# The Layzer complex of boron-like ions: mixing of $2s^22p$ with $2p^3$

**Problem.** Five electrons are bound to a nucleus of charge $Z$.

(a) Show that the energy term linear in $Z$ is an eigenvalue of the electron repulsion within a complex.
(b) Reduce the lowest odd $^2P$ problem to two states.
(c) Evaluate its matrix.
(d) Solve it.
(e) Repeat the calculation for the four-electron term $1s^22s^2\,{}^1S$.
(f) Compare with the general statement and find the leading term of the correlation energy.

**Premises.** The Hamiltonian is nonrelativistic, and the nucleus is an infinitely heavy point charge. Energies are in hartree unless stated otherwise. Expansions refer to $Z\to\infty$ at fixed electron number.

## (a) The general statement

With lengths measured in units of $a_0/Z$,

$$H=Z^2H_0+ZW,\qquad H_0=\sum_i\Big(-\tfrac12\nabla_i^2-\frac1{r_i}\Big),\qquad W=\sum_{i<j}\frac1{r_{ij}} .$$

The bound-state energies of $H_0$ are $E_0=-\sum_i 1/(2n_i^2)$, independent of the orbital angular momenta. A *complex* is the set of configurations with the same principal quantum numbers and parity; its members are degenerate at order $Z^2$. By the Pauli principle, the lowest five-electron level has two electrons with $n=1$ and three with $n=2$, so $E_0=-11/8$.

This level is isolated and finitely degenerate, so degenerate perturbation theory applies. Insert $\Psi=\Psi_0+\Psi_1/Z+\dots$ and

$$E=E_0Z^2+E_1Z+O(1). \tag{1}$$

The first-order equation is $(H_0-E_0)\Psi_1+(W-E_1)\Psi_0=0$. The projector $\Pi$ on the complex annihilates the first term, leaving

$$\Pi W\Pi\,\Psi_0=E_1\Psi_0 . \tag{2}$$

Equation (2) contains no $Z$. Our model is $H$ restricted to the complex.

## (b) Reduction to two states

The odd complex consists of $1s^22s^22p$ and $1s^22p^3$. Use real $n=2$ orbitals $s,x,y,z$. The repulsion conserves $L$, $S$ and each reflection parity.

Choose the $^2P$ component with $M_S=\tfrac12$ that transforms like $z$. Reflection symmetry requires even occupations of $x$ and $y$ and an odd occupation of $z$. One electron therefore occupies $z$, and the other two form a pair in $s$, $x$ or $y$. With the pair creator $Q_a=c^\dagger_{a\uparrow}c^\dagger_{a\downarrow}$, which fixes the phases, the three determinants are

$$D_a=Q_a\,c^\dagger_{z\uparrow}|1s^2\rangle,\qquad a=s,x,y .$$

Define

$$A=D_s,\qquad B=\frac{D_x+D_y}{\sqrt2}.$$

Both $Q_s$ and $Q_x+Q_y+Q_z$ are rotationally invariant singlets, and $Q_zc^\dagger_{z\uparrow}=0$. Hence $A$ and $B$ are each a $^1S$ pair times one $p$ electron, that is, $^2P$ states. The remaining combination $D_x-D_y$ changes sign under a quarter turn about $z$, whereas $A$ and $B$ do not, so it decouples.

## (c) The matrix

The reduced radial functions, normalised by $\int_0^\infty u^2dr=1$, are

$$u_{1s}=2re^{-r},\qquad u_{2s}=\frac{r(1-r/2)}{\sqrt2}e^{-r/2},\qquad u_{2p}=\frac{r^2}{2\sqrt6}e^{-r/2}.$$

The Slater integrals are

$$F^k(a,b)=\iint u_a^2(r)\,u_b^2(t)\frac{r_<^k}{r_>^{k+1}}\,dr\,dt,$$

$$G^k(a,b)=\iint u_a(r)u_b(r)\,u_a(t)u_b(t)\frac{r_<^k}{r_>^{k+1}}\,dr\,dt,$$

where $r_<$ and $r_>$ are the smaller and larger of $r$ and $t$. For $G^1(2s,2p)$ the inner integral is

$$\int_r^\infty \frac{u_{2s}(t)u_{2p}(t)}{t^2}\,dt=-\frac{r^2e^{-r}}{8\sqrt3}.$$

The regions $t>r$ and $t<r$ contribute equally, giving

$$G^1(2s,2p)=\frac1{48}\int_0^\infty r^6\Big(\frac r2-1\Big)e^{-2r}dr=\frac{45}{512}.$$

The same integration gives the other entries.

| Integral with the core | Value | Integral within $n=2$ | Value |
|---|---|---|---|
| $F^0(1s,1s)$ | $5/8$ | $F^0(2s,2s)$ | $77/512$ |
| $F^0(1s,2s)$ | $17/81$ | $F^0(2s,2p)$ | $83/512$ |
| $G^0(1s,2s)$ | $16/729$ | $G^1(2s,2p)$ | $45/512$ |
| $F^0(1s,2p)$ | $59/243$ | $F^0(2p,2p)$ | $93/512$ |
| $G^1(1s,2p)$ | $112/3^7$ | $F^2(2p,2p)$ | $45/512$ |

Let $J_{ab}$ be the Coulomb energy between the densities $a^2$ and $b^2$, and $K_{ab}$ that between two copies of the density $ab$. For a unit vector $\mathbf n$, the angular factors of the orbitals are $1$ and $\sqrt3\,n_i$. The multipole expansion of $1/r_{12}$ involves the spherical averages

$$\langle\sqrt3\,n_zP_1(n_z)\rangle=\tfrac1{\sqrt3},\qquad \langle3n_z^2P_2(n_z)\rangle=\tfrac25,\qquad \langle3n_x^2P_2(n_z)\rangle=-\tfrac15,$$

where $P_k$ is a Legendre polynomial. Each electron supplies one such factor. With $F^k=F^k(2p,2p)$,

$$K_{sx}=\tfrac13G^1(2s,2p),\qquad J_{xx}=F^0+\tfrac4{25}F^2,\qquad J_{xz}=F^0-\tfrac2{25}F^2 .$$

The orbital $(x+z)/\sqrt2$ has the same self-repulsion as $x$, which requires $K_{xz}=\tfrac12(J_{xx}-J_{xz})=\tfrac3{25}F^2$. These values are unchanged by permuting the axes.

The core contributes $C=F^0(1s,1s)$ and, for each outer electron,

$$U_s=2F^0(1s,2s)-G^0(1s,2s)\quad\text{or}\quad U_p=2F^0(1s,2p)-\tfrac13G^1(1s,2p).$$

By the Slater–Condon rules, moving a pair gives $\langle D_a|W|D_b\rangle=K_{ab}$ for $a\ne b$. Therefore

$$W_{AA}=C+2U_s+U_p+F^0(2s,2s)+2F^0(2s,2p)-K_{sx}=2.3344,$$

$$W_{BB}=C+3U_p+J_{xx}+2J_{xz}-K_{xz}+K_{xy}=C+3U_p+3F^0=2.5755,$$

$$V=W_{AB}=\sqrt2\,K_{sx}=\frac{15\sqrt2}{512}=0.04143.$$

The diagonal difference is

$$\Delta=W_{BB}-W_{AA}=2(U_p-U_s)+\frac{51}{512}=0.2411.$$

## (d) Solution

The model Hamiltonian is

$$H_{\rm model}=E_0Z^2\begin{pmatrix}1&0\\0&1\end{pmatrix}+Z\begin{pmatrix}W_{AA}&V\\V&W_{AA}+\Delta\end{pmatrix}.$$

Its secular equation gives

$$E_1^\pm=W_{AA}+\frac\Delta2\pm\sqrt{\frac{\Delta^2}4+V^2}. \tag{3}$$

The lower state and its lowering $\varepsilon=W_{AA}-E_1^-$ follow from

$$\Psi_0=\cos\theta\,A-\sin\theta\,B,\qquad \tan2\theta=\frac{2V}\Delta,\qquad \varepsilon=V\tan\theta, \tag{4}$$

with $0<\theta<\pi/4$. Numerically,

$$\boxed{E_{\rm model}=-\tfrac{11}8Z^2+2.3275\,Z,\qquad \Psi_0=0.986\,A-0.165\,B .}$$

The upper root is $E_1^+=2.5824$. As a check, diagonalising $W$ among all 24 determinants of this level with $M_S=\tfrac12$, of both parities, gives the lowest eigenvalue 2.3275, equal to $E_1^-$.

The model gives the following values for three ions.

| Ion | $Z$ | $E_{\rm model}$ (hartree) | Gap $Z\Delta$ (eV) | Coupling $ZV$ (eV) | Lowering $Z\varepsilon$ (eV) |
|---|---|---|---|---|---|
| O$^{3+}$ | 8 | -69.38 | 52.5 | 9.02 | 1.51 |
| Si$^{9+}$ | 14 | -236.91 | 91.8 | 15.8 | 2.64 |
| Fe$^{21+}$ | 26 | -868.98 | 171 | 29.3 | 4.90 |

Gap and coupling grow in the same proportion, so the $2p^3$ weight is 2.72 % in every row.

## (e) Four electrons

Removing the $z$ electron gives $E_0=-5/4$ and opens all three $p$ orbitals to the pair. The $^1S$ states of the even complex are

$$A=Q_s|1s^2\rangle,\qquad B=\frac{Q_x+Q_y+Q_z}{\sqrt3}|1s^2\rangle .$$

The same rules give

$$W_{AA}=C+2U_s+F^0(2s,2s),\qquad W_{BB}=C+2U_p+J_{xx}+2K_{xy},$$

$$\Delta=2(U_p-U_s)+\frac{17}{256},\qquad V=\sqrt3\,K_{sx}=\frac{G^1(2s,2p)}{\sqrt3}=\frac{15\sqrt3}{512}.$$

The coupling in $H$ is $ZV$, and equations (3) and (4) apply unchanged.

| Quantity | Be-like $^1S$ | B-like $^2P$ |
|---|---|---|
| $\Delta$ | 0.2078 | 0.2411 |
| $V$ | 0.05074 | 0.04143 |
| $\cos\theta:\sin\theta$ | 0.974 : 0.225 | 0.986 : 0.165 |
| One configuration, $W_{AA}$ | 1.5710 | 2.3344 |
| Complex, $E_1^-$ | 1.5593 | 2.3275 |
| $\varepsilon$ | 0.0117 | 0.00692 |

The fifth electron blocks one of the three pair states, multiplying $V$ by $\sqrt{2/3}$, and it increases $\Delta$. By (4), both changes reduce the mixing.

Which of the two changes matters more for the energy? The plot shows the lowering $\varepsilon$ against $\Delta$ with $V$ held at its beryllium-like or its boron-like value, and the vertical lines mark the two actual values of $\Delta$. Weakening the coupling at $\Delta=0.2078$ takes $\varepsilon$ from 0.0117 to 0.00795, and widening the gap along the lower curve then takes it only to 0.00692, so the blocked pair state accounts for most of the reduction.

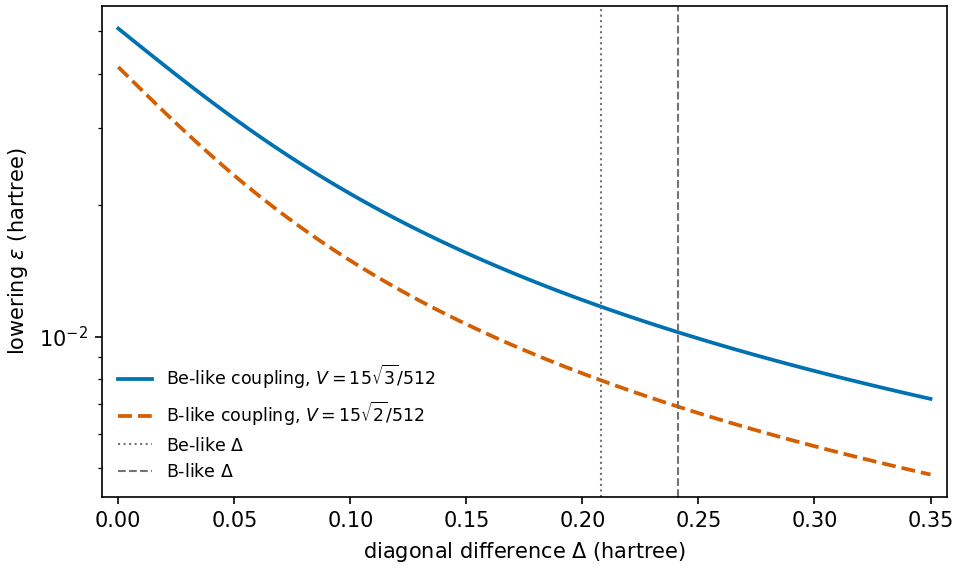

## (f) Comparison and correlation energy

The repulsion matrix of the model is the $^2P$ or $^1S$ block of equation (2). The model therefore reproduces $E_0$ and $E_1$ of the full expansion (1), and its eigenvector is the large-$Z$ limit of the full state. It omits the remainder $O(1)$.

For contrast, couple $A$ to a state outside the complex. The gap is then $g=\delta Z^2+\Delta'Z$ with $\delta>0$, while the coupling is $vZ$. The two-level solution gives, as $Z\to\infty$,

$$Z\theta\to\frac v\delta,\qquad \frac g2-\sqrt{\frac{g^2}4+v^2Z^2}\to-\frac{v^2}\delta .$$

Such an admixture vanishes as $1/Z$, and its energy shift belongs to the remainder in (1).

Define the restricted Hartree–Fock energy $E_{\rm HF}$ as the minimum for the single configuration of $A$, with one radial function per subshell. At $1/Z=0$ the minimiser of $H/Z^2$ is the hydrogenic state $A$. By stationarity, the first-order change of the minimum is the expectation value of $W$ in that state, so

$$E_{\rm HF}=E_0Z^2+W_{AA}Z+O(1).$$

Subtracting this from (1) gives

$$\boxed{E_{\rm corr}=E-E_{\rm HF}=-\Big(\sqrt{\tfrac14\Delta^2+V^2}-\tfrac12\Delta\Big)Z+O(1).}$$

The leading correlation energy is linear in $Z$: it is $-0.188\,Z$ eV for the boron-like sequence and $-0.319\,Z$ eV for the beryllium-like sequence.